# Position averaging and added blur in multipass writing

Suppose a mask edge is written in $N$ passes of equal dose. Each pass has its own independent placement error of variance $v$, and all passes share a common error of variance $c$. This page derives two results for one axis:

$$\operatorname{Var}(x_e)=c+\frac{v}{N},\qquad \langle B^2\rangle=\sigma^2+v\left(1-\frac1N\right).\tag{1}$$

Here $x_e$ is the position of the printed edge, $\sigma$ is the rms blur of one pass and $B$ is the rms blur of the summed exposure. The first relation holds in the linear regime, where the passes differ from one another by much less than $\sigma$. The second holds for errors of any size. We first solve a two-pass model with eight states, in which both relations are exact, and then compare it with the general case.

## Model and conventions

1. **Shot.** A shot of the variable-shaped-beam writer is a rectangle of uniform dose. We follow one straight edge and treat the shot as the half-plane $x<0$. All lengths are measured on the mask.
2. **Blur.** Beam and resist blur are combined in one normalised Gaussian, $g(x)=e^{-x^2/2\sigma^2}/(\sigma\sqrt{2\pi})$, the same in every pass. Blur widths and error sizes are standard deviations.
3. **Passes.** Each pass delivers the dose $D/N$, and the doses add.
4. **Errors.** Pass $k$ is shifted rigidly by $\delta_k=\xi+\varepsilon_k$. The common error $\xi$ has variance $c$ and each individual error $\varepsilon_k$ has variance $v$. All of them have zero mean and are mutually independent.
5. **Resist.** The edge prints where the summed dose equals $D/2$. With this threshold an error-free exposure prints at $x=0$.

Two averages appear. An overbar is the average over the passes of one exposure, as in $\bar\delta=N^{-1}\sum_k\delta_k$. Angle brackets and $\operatorname{Var}$ refer to the ensemble of exposures, each with a fresh draw of the errors.

Let $\Phi$ be the cumulative distribution function of a standard normal variable. Convolving each shifted half-plane with $g$ and summing gives the dose in units of $D$:

$$F(x)=\frac1N\sum_{k=1}^N\Phi\!\left(\frac{\delta_k-x}{\sigma}\right),\qquad F(x_e)=\frac12.\tag{2}$$

The magnitude of its slope is

$$K(x)=-F'(x)=\frac1N\sum_{k=1}^N g(x-\delta_k).\tag{3}$$

Since $K>0$, the dose falls monotonically from 1 to 0, and every exposure has a unique edge. The function $K$ has unit area, and convolving the unshifted half-plane with it reproduces $F$. It is therefore the effective blur kernel of the exposure, and we define $B^2$ as its second moment about its own centroid.

Each Gaussian in (3) has mean $\delta_k$ and variance $\sigma^2$, so

$$\int xK\,dx=\bar\delta,\qquad \int x^2K\,dx=\sigma^2+\overline{\delta^2}.$$

With the residuals $r_k=\delta_k-\bar\delta$, which sum to zero, this gives

$$B^2=\sigma^2+\overline{\delta^2}-\bar\delta^{\,2}=\sigma^2+\overline{r^2}.\tag{4}$$

The common error cancels from every residual. It moves the whole profile and leaves its shape unchanged.

## The smallest model: two passes, eight states

### One exposure

For $N=2$ write the two shifts as $\bar\delta+d$ and $\bar\delta-d$, where

$$\bar\delta=\xi+\frac{\varepsilon_1+\varepsilon_2}{2},\qquad d=\frac{\varepsilon_1-\varepsilon_2}{2}.$$

At the midpoint the dose is

$$F(\bar\delta)=\tfrac12\left[\Phi(d/\sigma)+\Phi(-d/\sigma)\right]=\tfrac12,$$

because $\Phi(z)+\Phi(-z)=1$. The edge is unique, so it lies at the midpoint. Equations (4) and (3) then supply the blur and the slope:

$$x_e=\bar\delta,\qquad B^2=\sigma^2+d^2,\qquad S\equiv\frac{K(x_e)}{g(0)}=e^{-d^2/2\sigma^2}.\tag{5}$$

The ratio $S$ compares the dose slope at the edge with that of a single pass. No expansion in $d$ was made, so (5) is exact for any separation of the two passes. The half-sum of the individual errors moves the edge, and their half-difference blurs it.

### The ensemble

Two passes are the fewest that can be averaged, and two values are the fewest that give an error a nonzero variance. We therefore take $\varepsilon_k=\pm a$ and $\xi=\pm b$, each sign with probability 1/2, so that $v=a^2$ and $c=b^2$. The three signs define eight equally likely states. Each row of the table stands for two of them, one for each sign of $\xi$.

| $\varepsilon_1$ | $\varepsilon_2$ | Edge $x_e$ | Added blur $B^2-\sigma^2$ | Slope ratio $S$ |
|---|---|---|---|---|
| $+a$ | $+a$ | $\xi+a$ | $0$ | $1$ |
| $+a$ | $-a$ | $\xi$ | $a^2$ | $e^{-a^2/2\sigma^2}$ |
| $-a$ | $+a$ | $\xi$ | $a^2$ | $e^{-a^2/2\sigma^2}$ |
| $-a$ | $-a$ | $\xi-a$ | $0$ | $1$ |

In the *aligned* states the passes coincide: the edge carries the full individual error and keeps the single-pass blur. In the *split* states the individual errors cancel in the position and widen the kernel.

The eight edge positions are $\pm(b+a)$ and $\pm(b-a)$, once each, and $\pm b$, twice each. Their mean is zero, and their variance is

$$\operatorname{Var}(x_e)=\frac{2(b+a)^2+2(b-a)^2+4b^2}{8}=b^2+\frac{a^2}{2}=c+\frac v2.$$

Half of the states are split, so

$$\langle B^2\rangle=\sigma^2+\frac{a^2}{2}=\sigma^2+\frac v2.$$

These are the two relations (1) at $N=2$, here valid for any ratio $a/\sigma$. The added blur $v/2$ is an ensemble mean: an individual exposure in this model has either $0$ or $v$.

### Numbers

Take a random error of $a$ = 2 nm per pass and per axis. For the model we assume a common error of $b$ = 1 nm and a single-pass blur of $\sigma$ = 10 nm. All numbers below belong to this model.

A single pass places the edge with a standard deviation of $\sqrt{c+v}$ = 2.24 nm. Two passes reduce this to $\sqrt{c+v/2}$ = 1.73 nm, a drop of 22.5 %. The blur is 10 nm in the aligned states and 10.20 nm in the split states. Its rms value over the ensemble is 10.10 nm, a rise of 1.0 %.

The same amount, $v/2$ = 2 nm², leaves the position variance and enters the squared blur. The relative changes differ because this amount is subtracted from $c+v$ = 5 nm² but added to the larger $\sigma^2$ = 100 nm².

## Any number of passes

### Centroid and blur

Now let the errors have any distributions that satisfy premise 4. The centroid is $\bar\delta=\xi+\bar\varepsilon$. Independence removes all cross terms from its variance, so $\langle\bar\varepsilon^{\,2}\rangle=v/N$ and

$$\operatorname{Var}(\bar\delta)=c+\frac vN.\tag{6}$$

The residuals are $r_k=\varepsilon_k-\bar\varepsilon$, which gives

$$\langle\overline{r^2}\rangle=\langle\overline{\varepsilon^2}\rangle-\langle\bar\varepsilon^{\,2}\rangle=v-\frac vN.\tag{7}$$

Inserting (7) into (4) proves the blur relation in (1), with no condition on the size of the errors.

### From the centroid to the printed edge

Equation (6) describes the centroid of $K$. The printed edge defined by (2) is its median, and we need the distance between the two. Put $x_e=\bar\delta+y$ and use

$$\Phi(z)=\frac12+\frac{1}{\sqrt{2\pi}}\left(z-\frac{z^3}{6}+\dots\right).$$

The threshold condition becomes

$$\overline{(r-y)}-\frac{\overline{(r-y)^3}}{6\sigma^2}+\dots=0.$$

Since $\bar r=0$, the linear term alone gives $y=0$. Keeping the cubic term gives

$$x_e=\bar\delta-\frac{\overline{r^3}}{6\sigma^2}+O\!\left(\frac{r^5}{\sigma^4}\right),\tag{8}$$

where $r$ in the remainder is the largest residual in magnitude.

The *linear regime* means $|r_k|\ll\sigma$, with (8) cut off after its first term. Then $x_e=\bar\delta$, and (6) proves the position relation in (1). The condition puts no limit on the common error. For two passes the residuals are $\pm d$ and their odd moments vanish, in agreement with the exact result (5).

### Three passes as a check

Three is the smallest number of passes for which $\overline{r^3}$ can differ from zero. Keep the errors $\varepsilon_k=\pm a$. Two of the eight sign patterns of the $\varepsilon_k$ are aligned, with edges at $\xi\pm a$ and no added blur. The other six have two passes on one side and one on the other.

For the pattern $(+a,+a,-a)$ the residuals are $2a/3$, $2a/3$ and $-4a/3$. Hence $\overline{r^2}=8a^2/9$ and $\overline{r^3}=-16a^3/27$. The mean added blur is $\tfrac34\cdot\tfrac89a^2=\tfrac23v$, as (1) requires.

The edges of these six patterns lie at $\xi\pm x_*$, where $x_*$ solves

$$2\,\Phi\!\left(\frac{a-x_*}{\sigma}\right)+\Phi\!\left(\frac{-a-x_*}{\sigma}\right)=\frac32.$$

Equation (8) gives $x_*=a/3+8a^3/(81\sigma^2)+\dots$, so the edge lies beyond the centroid, towards the two coinciding passes. The variance is

$$\operatorname{Var}(x_e)=c+\frac{a^2}{4}+\frac{3x_*^2}{4}=c+\frac v3+\frac{4v^2}{81\sigma^2}+O\!\left(\frac{v^3}{\sigma^4}\right).\tag{9}$$

With our parameters the numerical root is $x_*$ = 0.6746 nm, against a centroid offset of $a/3$ = 0.6667 nm.

The next table compares the discrete models with (1). The "direct" entries come from solving the threshold condition and integrating the kernel numerically, then averaging over the states. All entries are in nm².

| $N$ | $\operatorname{Var}(x_e)$, direct | $c+v/N$ | $\langle B^2\rangle-\sigma^2$, direct | $v(1-1/N)$ |
|---|---|---|---|---|
| 2 | 3.0000 | 3.0000 | 2.0000 | 2.0000 |
| 3 | 2.3413 | 2.3333 | 2.6667 | 2.6667 |

The three-pass position variance exceeds the linear result by 0.00798 nm², or 0.34 %. The correction term in (9) predicts an excess of 0.00790 nm². The other three pairs agree.

## Consequences

### The sum of scatter and added blur is fixed

Adding (6) and (7) gives

$$\operatorname{Var}(\bar\delta)+\langle B^2\rangle-\sigma^2=c+v,$$

whatever the number of passes. Extra passes move variance from the position of the kernel into its width. For our parameters:

| $N$ | $\sqrt{c+v/N}$ (nm) | $v(1-1/N)$ (nm²) | $\sqrt{\langle B^2\rangle}$ (nm) |
|---|---|---|---|
| 1 | 2.24 | 0 | 10.00 |
| 2 | 1.73 | 2.00 | 10.10 |
| 4 | 1.41 | 3.00 | 10.15 |
| 8 | 1.22 | 3.50 | 10.17 |
| $\infty$ | 1.00 | 4.00 | 10.20 |

The second pass already transfers half of $v$. Once $N>v/c$, the common error is the larger part of the position variance, and no number of passes brings the scatter below $\sqrt c$.

The variance of the kernel's position, $c+v/N$, and the variance added to its width, $v(1-1/N)$, are plotted against $N$ for $v$ = 4 nm² and $c$ = 1 nm², with the curves drawn continuously between whole numbers of passes. The first falls towards $c$ by as much as the second rises towards $v$, so their sum stays at 5 nm². The points are the direct results for the printed edge and the added blur with two and three passes.

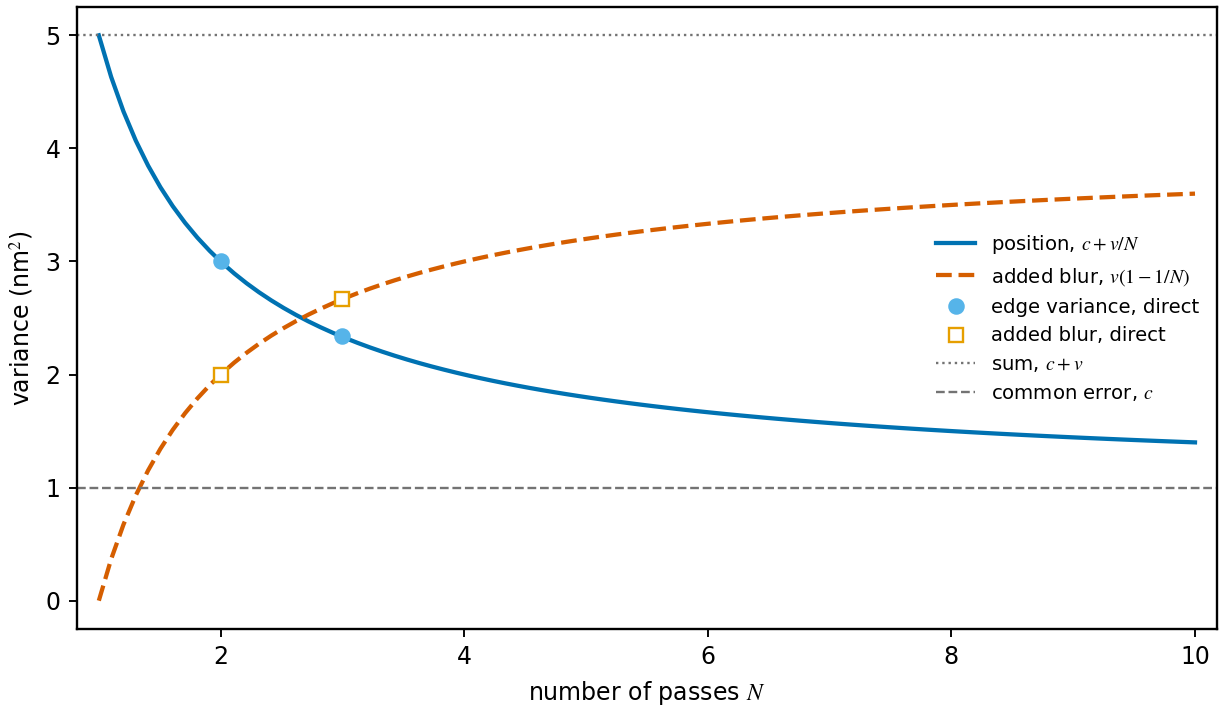

The ensemble-averaged kernel $\langle K\rangle$ has variance $\sigma^2+c+v$ for every $N$, because it contains both the width of each exposure and the scatter between exposures. An error budget that assigns $c+v/N$ to placement must therefore assign $v(1-1/N)$ to blur. Assigning the full $v$ to blur would count $v/N$ twice.

In two dimensions, (4) and (7) apply to each coordinate separately. If both axes have the individual variance $v$, the mean squared radius of the kernel about its centroid grows by $2v(1-1/N)$.

### Added blur raises the sensitivity to dose

Let the dose of both passes in the two-pass model change by a small fraction $\eta$, with the resist threshold fixed. The edge now satisfies $(1+\eta)F=1/2$. To first order in $\eta$ it moves by

$$\Delta x_e=\frac{\eta}{2K(x_e)}=\sqrt{\frac\pi2}\,\frac{\eta\,\sigma}{S}.$$

For an assumed dose error of 1 %, the shift is 0.1253 nm in the aligned states. In the split states, where $S$ = 0.9802, it is 0.1279 nm.

### The mean slope depends on the error distribution

The results (1) depend on the errors through their variances alone, whereas the mean slope also depends on higher moments. Write $q=v/\sigma^2$. For the eight-state model,

$$\langle S\rangle=\frac{1+e^{-q/2}}{2}=1-\frac q4+\frac{q^2}{16}+\dots$$

If the $\varepsilon_k$ are instead Gaussian, $d$ is Gaussian with variance $v/2$, and averaging $S$ from (5) gives

$$\langle S\rangle=\left(1+\frac q2\right)^{-1/2}=1-\frac q4+\frac{3q^2}{32}+\dots$$

The values for our parameters are 0.99010 and 0.99015, respectively. The Gaussian result equals $\sigma/\sqrt{\sigma^2+v/2}$, the slope ratio of a single Gaussian kernel with the mean squared blur of (1). The eight-state model agrees with it to first order in $q$.